Dear colleague,

Your two Tafel slopes on copper carry more than two numbers. Under the premises listed below, their sum (as transfer coefficients) tells you how often the slow step occurs, and their separate values tell you where it sits in the sequence. I derive both statements here and then apply them to your slopes.

\textbf{1. Conventions and premises}

The overall reaction, written as a reduction, is
\begin{equation}
\mathrm{O} + n\,\mathrm{e^-} \rightleftharpoons \mathrm{R}.
\label{overall}
\end{equation}
O and R stand for all reactants and all products other than electrons. The electrode potential $E$ is measured against a reference electrode in the same solution, and anodic current is positive. I write $f = F/(RT)$, with $F$ the Faraday constant, $R$ the gas constant and $T$ the temperature. The net current density is $j = j_a - j_c$, where both partial current densities $j_a$ and $j_c$ are positive. The apparent transfer coefficients are defined by
\begin{equation}
\alpha_c = -\frac{1}{f}\frac{\partial \ln j_c}{\partial E},
\qquad
\alpha_a = +\frac{1}{f}\frac{\partial \ln j_a}{\partial E},
\label{def}
\end{equation}
at fixed temperature and fixed activities of O and R at the surface.

The premises are these.

\begin{enumerate}
\item One step is rate-determining. It takes up $r$ electrons each time it occurs, and it occurs $\nu$ times per overall reaction.
\item All steps before it and all steps after it are in quasi-equilibrium. The words ``before'' and ``after'' refer to the cathodic direction.
\item The steps before it take up $g$ electrons in total per overall reaction. Note that $g$ is counted per overall reaction, while $r$ is counted per occurrence of the slow step.
\item Intermediates are dilute, so that their activities are proportional to their amounts and the fraction of free surface sites is one. Section 5 relaxes this premise.
\item The potential acts on the electrons alone: the standard chemical potentials of all other species do not depend on $E$.
\item The activation energy of the slow step changes linearly with its reaction energy. The proportionality factor is the symmetry factor $\beta$, a constant between 0 and 1.
\item The current is steady, and no side reaction or charging current contributes to it.
\end{enumerate}

Let X denote the reactants and Y the products of one occurrence of the slow step, again without electrons. If X comprises several species, its activity $a_X$ is the product of theirs, and likewise for Y. The mechanism then condenses to three lines:
\begin{equation}
\begin{aligned}
\mathrm{O} + g\,\mathrm{e^-} &\rightleftharpoons \nu\,\mathrm{X} && \text{(quasi-equilibrium)},\\
\mathrm{X} + r\,\mathrm{e^-} &\rightleftharpoons \mathrm{Y} && \text{(slow, occurring } \nu \text{ times)},\\
\nu\,\mathrm{Y} + m\,\mathrm{e^-} &\rightleftharpoons \mathrm{R} && \text{(quasi-equilibrium)}.
\end{aligned}
\label{mech}
\end{equation}
Adding the first line, $\nu$ times the second, and the third must reproduce \eqref{overall}. The electron count therefore gives
\begin{equation}
m = n - g - \nu r .
\label{count}
\end{equation}

\textbf{2. How the potential sets the intermediates}

Raising $E$ lowers the electrochemical potential of the electrons in the metal. Per mole,
\begin{equation}
\tilde\mu_e = \tilde\mu_e^{0} - FE ,
\label{mue}
\end{equation}
where $\tilde\mu_e^{0}$ is the value at $E=0$ on your reference scale. Quasi-equilibrium of the first line of \eqref{mech} means that its two sides have equal total chemical potential:
\begin{equation}
\mu_O^{0} + RT\ln a_O + g\left(\tilde\mu_e^{0} - FE\right)
= \nu\mu_X^{0} + \nu RT\ln a_X .
\end{equation}
Collect the terms independent of $E$ and of the activities into $RT\ln K_1$, divide by $\nu RT$, and exponentiate:
\begin{equation}
a_X = \left(K_1 a_O\right)^{1/\nu} e^{-g fE/\nu}.
\label{ax}
\end{equation}
The division by $\nu$ enters here. The $g$ electrons produce $\nu$ copies of X, so each copy carries a share $g/\nu$ of the potential dependence.

The third line of \eqref{mech} is treated in the same way:
\begin{equation}
\nu\mu_Y^{0} + \nu RT\ln a_Y + m\left(\tilde\mu_e^{0} - FE\right)
= \mu_R^{0} + RT\ln a_R .
\end{equation}
Now the electrons stand on the same side as the intermediate, and the sign of the exponent is reversed:
\begin{equation}
a_Y = \left(K_2 a_R\right)^{1/\nu} e^{+m fE/\nu},
\label{ay}
\end{equation}
with $K_2$ a second constant.

\textbf{3. The slow step}

By \eqref{mue}, the standard reaction energy of the slow step in the cathodic direction is
\begin{equation}
\Delta G(E) = \mu_Y^{0} - \mu_X^{0} - r\tilde\mu_e = \Delta G(0) + rFE .
\end{equation}
By premise 6 the cathodic activation energy rises by the fraction $\beta$ of this change. The anodic activation energy is the cathodic one minus $\Delta G$. Hence
\begin{equation}
\begin{aligned}
G_c^{\ddagger}(E) &= G_c^{\ddagger}(0) + \beta rFE,\\
G_a^{\ddagger}(E) &= G_a^{\ddagger}(0) - (1-\beta) rFE .
\end{aligned}
\end{equation}
With a prefactor that does not depend on $E$, the rates per unit area in the two directions are
\begin{equation}
v_c = k_c\, a_X\, e^{-\beta r fE},
\qquad
v_a = k_a\, a_Y\, e^{(1-\beta) r fE},
\label{rates}
\end{equation}
where $k_c$ and $k_a$ are the rate constants at $E=0$.

In the steady state, $\nu$ occurrences of the slow step accompany the passage of $n$ electrons. One occurrence therefore stands for $n/\nu$ electrons in the outer circuit, including those taken up in the fast steps:
\begin{equation}
j_c = \frac{nF}{\nu}\,v_c ,
\qquad
j_a = \frac{nF}{\nu}\,v_a .
\label{currents}
\end{equation}

\textbf{4. The transfer coefficients}

Insert \eqref{ax} and \eqref{ay} into \eqref{rates} and \eqref{currents}:
\begin{equation}
\begin{aligned}
j_c &= \frac{nF}{\nu}\,k_c\left(K_1a_O\right)^{1/\nu}
\exp\!\left[-\left(\frac{g}{\nu}+r\beta\right)fE\right],\\
j_a &= \frac{nF}{\nu}\,k_a\left(K_2a_R\right)^{1/\nu}
\exp\!\left[\left(\frac{m}{\nu}+r(1-\beta)\right)fE\right].
\end{aligned}
\label{jj}
\end{equation}
Definition \eqref{def} picks out the brackets. In the anodic one, \eqref{count} gives $m/\nu = (n-g)/\nu - r$, and the term $-r$ cancels the $+r$ from $r(1-\beta)$. The result is
\begin{equation}
\boxed{\;
\alpha_c = \frac{g}{\nu} + r\beta ,
\qquad
\alpha_a = \frac{n-g}{\nu} - r\beta ,
\qquad
\alpha_a + \alpha_c = \frac{n}{\nu}\;}
\label{main}
\end{equation}

The sum can be checked against thermodynamics. At the equilibrium potential $E_{eq}$ the partial currents in \eqref{jj} are equal. Taking the logarithm of that equality gives
\begin{equation}
E_{eq} = \text{const} + \frac{1}{\nu\left(\alpha_a+\alpha_c\right)}\,\frac{RT}{F}\ln\frac{a_O}{a_R} .
\end{equation}
The Nernst equation for \eqref{overall} requires the factor in front of $(RT/F)\ln(a_O/a_R)$ to be $1/n$. This is the case when $\alpha_a+\alpha_c = n/\nu$, in agreement with \eqref{main}.

With the overpotential $\eta = E - E_{eq}$ and the exchange current density $j_0$, the common value of $j_a$ and $j_c$ at $\eta=0$, the net current density is
\begin{equation}
j = j_0\left[e^{\alpha_a f\eta} - e^{-\alpha_c f\eta}\right].
\label{bv}
\end{equation}
The ratio of the smaller partial current to the larger is $e^{-nf|\eta|/\nu}$. Where this ratio is small, the net current follows one exponential, and the Tafel slopes, counted positive per decade of current, are
\begin{equation}
b_c = \frac{RT\ln 10}{\alpha_c F},
\qquad
b_a = \frac{RT\ln 10}{\alpha_a F}.
\label{tafel}
\end{equation}

\textbf{5. What low coverage contributes}

Suppose that each Y occupies one surface site, that a fraction $\theta$ of the sites is taken, and that the sites are equivalent and the adsorbed species do not interact. X and R occupy none of these sites. The third line of \eqref{mech} now releases $\nu$ free sites, and its equilibrium fixes $\theta/(1-\theta)$ instead of $\theta$:
\begin{equation}
\frac{\theta}{1-\theta} = w,
\qquad
w \propto e^{m fE/\nu},
\qquad
\theta = \frac{w}{1+w}.
\end{equation}
The anodic rate of the slow step is proportional to $\theta$. The cathodic rate is proportional to $1-\theta$, because Y needs a free site to form. Differentiation gives
\begin{equation}
\frac{1}{f}\frac{\partial\ln\theta}{\partial E} = \frac{m}{\nu}(1-\theta),
\qquad
-\frac{1}{f}\frac{\partial\ln(1-\theta)}{\partial E} = \frac{m}{\nu}\,\theta ,
\end{equation}
and therefore
\begin{equation}
\begin{aligned}
\alpha_c &= \frac{g}{\nu} + r\beta + \frac{m}{\nu}\,\theta ,\\
\alpha_a &= \frac{n-g}{\nu} - r\beta - \frac{m}{\nu}\,\theta .
\end{aligned}
\label{cov}
\end{equation}
At one and the same potential the coverage terms cancel in the sum. You, however, read the two slopes at different potentials, where the coverages are $\theta_c$ on the cathodic branch and $\theta_a$ on the anodic branch. The sum of your two readings is then
\begin{equation}
\alpha_c(\theta_c) + \alpha_a(\theta_a) = \frac{n}{\nu} - \frac{m}{\nu}\left(\theta_a-\theta_c\right).
\end{equation}
For $m>0$ the coverage grows with $E$, so the sum of the readings falls below $n/\nu$. When $\theta$ tends to zero on both branches, \eqref{main} is recovered for each coefficient and for the sum of the readings.

\textbf{6. Copper in two steps, without presupposing which is slow}

Consider the model sequence
\begin{equation}
\mathrm{Cu^{2+}} + \mathrm{e^-} \rightleftharpoons \mathrm{Cu^{+}},
\qquad
\mathrm{Cu^{+}} + \mathrm{e^-} \rightleftharpoons \mathrm{Cu},
\label{cu}
\end{equation}
with dilute $\mathrm{Cu^+}$ that stays at the surface until it reacts, and with the same $\beta$ in both steps. Let $x=f\eta$, let $y$ be the activity of $\mathrm{Cu^+}$ divided by its equilibrium value, and let $J_1$ and $J_2$ be the exchange rates of the two steps. The net cathodic rates are
\begin{equation}
\begin{aligned}
v_1 &= J_1\left[e^{-\beta x} - y\,e^{(1-\beta)x}\right],\\
v_2 &= J_2\left[y\,e^{-\beta x} - e^{(1-\beta)x}\right].
\end{aligned}
\end{equation}
In the steady state $v_1=v_2$, which is linear in $y$ and gives
\begin{equation}
y = \frac{J_1e^{-\beta x} + J_2e^{(1-\beta)x}}{J_1e^{(1-\beta)x} + J_2e^{-\beta x}} .
\end{equation}
Put this into $v_1$. The terms in $J_1^2$ cancel, and after numerator and denominator are divided by $e^{-\beta x}$ the common rate is
\begin{equation}
v = \frac{J_1J_2\left[e^{-\beta x} - e^{(2-\beta)x}\right]}{J_2 + J_1e^{x}} .
\label{full}
\end{equation}

If $J_1e^{x} \ll J_2$, the first step is slow and the denominator reduces to $J_2$:
\begin{equation}
v \to J_1\left[e^{-\beta x} - e^{(2-\beta)x}\right],
\qquad
\alpha_c = \beta,\quad \alpha_a = 2-\beta .
\label{first}
\end{equation}
This is \eqref{main} with $n=2$, $\nu=1$, $r=1$, $g=0$. If instead $J_1e^{x} \gg J_2$, the second step is slow:
\begin{equation}
v \to J_2\left[e^{-(1+\beta)x} - e^{(1-\beta)x}\right],
\qquad
\alpha_c = 1+\beta,\quad \alpha_a = 1-\beta .
\end{equation}
This is \eqref{main} with $g=1$ and the other integers unchanged. Both limits follow from \eqref{full} without quasi-equilibrium having been presupposed.

The factor $e^{x}$ in the condition also matters on a single electrode. The anodic term of \eqref{full} is proportional to $e^{(2-\beta)x}/(J_2+J_1e^{x})$, so its local transfer coefficient is
\begin{equation}
\alpha_a(x) = 2-\beta-\frac{J_1e^{x}}{J_2+J_1e^{x}} .
\label{local}
\end{equation}
It falls from $2-\beta$ towards $1-\beta$ as the overpotential becomes more positive.

\textbf{7. Your slopes}

Take slopes of $b_c = 120$ mV and $b_a = 40$ mV per decade for $\mathrm{Cu^{2+}/Cu}$, at $T = 298.15$ K. Equation \eqref{tafel}, solved for the coefficients, gives
\begin{equation}
\alpha_c = 0.493,
\qquad
\alpha_a = 1.48,
\qquad
\alpha_a+\alpha_c = 1.97 .
\end{equation}

\emph{How often does the slow step occur?} With $n=2$, the sum gives $\nu = n/(\alpha_a+\alpha_c) = 1.01$, and the nearest integer is 1. The sum misses the value 2 required by $\nu=1$ by 0.028. It misses the value 1 required by $\nu=2$ by 0.972.

\emph{Where does it sit?} I add the premise that an elementary step takes up at most one electron. A slow chemical step, $r=0$, would make $\alpha_c$ equal to the integer $g$. The reading is 0.493 away from the nearest integer, more than ten times the mismatch in the sum, so I reject this case. For $r=1$ the cathodic reading gives $\beta = \alpha_c - g$. With $g=1$ this would be $-0.507$, outside the permitted range. With $g=0$ it is 0.493, which is permitted. The anodic reading gives independently $\beta = 2-\alpha_a = 0.521$. The slow step is therefore the first one in \eqref{cu}, the uptake of an electron by $\mathrm{Cu^{2+}}$.

The added premise is needed. A single step with $r=2$ and $g=0$ would have $\alpha_c = 2\beta$ and $\alpha_a = 2-2\beta$, and your slopes would fit it with $\beta = 0.246$ from the cathodic branch and 0.261 from the anodic branch. The slopes alone do not separate the two cases.

\emph{Do the numbers close?} With an assumed $\beta = 1/2$, \eqref{first} and \eqref{tafel} predict slopes of 118.3 mV and 39.4 mV per decade. Your readings lie above these by 1.7 mV and 0.6 mV.

\emph{Is the quasi-equilibrium consistent?} Let the second step have an assumed exchange rate $J_2 = 10000\,J_1$. At $\eta = 100$ mV, \eqref{local} gives a local anodic coefficient of 1.495, against 3/2 in the limit \eqref{first}. At the same overpotential the cathodic partial current is 0.042\% of the anodic one in this model. With these parameters, the slow first step thus yields the anodic coefficient of your steep current rise, and the two slopes together are described by $\nu=1$, $g=0$, $r=1$ and $\beta$ close to 1/2.

The local anodic coefficient falls from near 3/2 towards 1/2 as the overpotential grows, and the fall shifts to higher $\eta$ when the second step is faster. The curves show \eqref{local} with $\beta = 1/2$ and $T = 298.15$ K held fixed, for $J_2/J_1 = 100$, 10000 and 1 × 10⁶. Each passes through 1 where $J_1e^{x} = J_2$, which for $J_2 = 10000\,J_1$ happens at $\eta = 237$ mV.

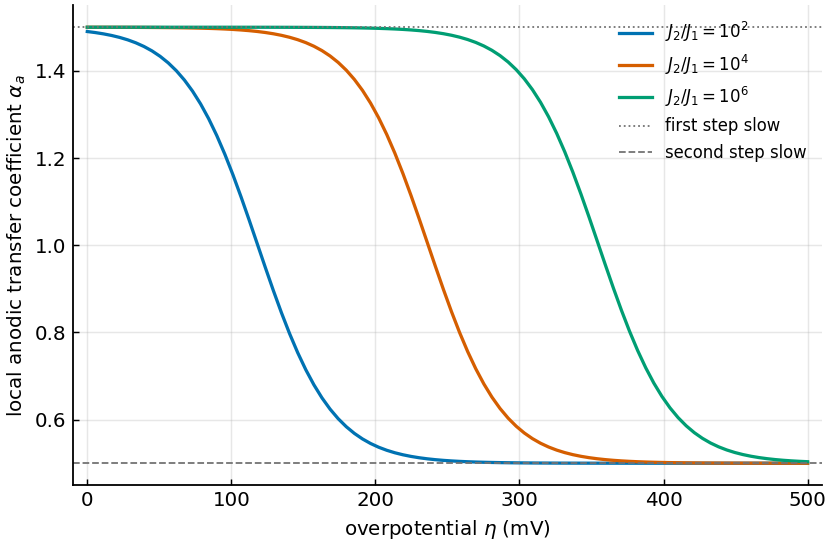

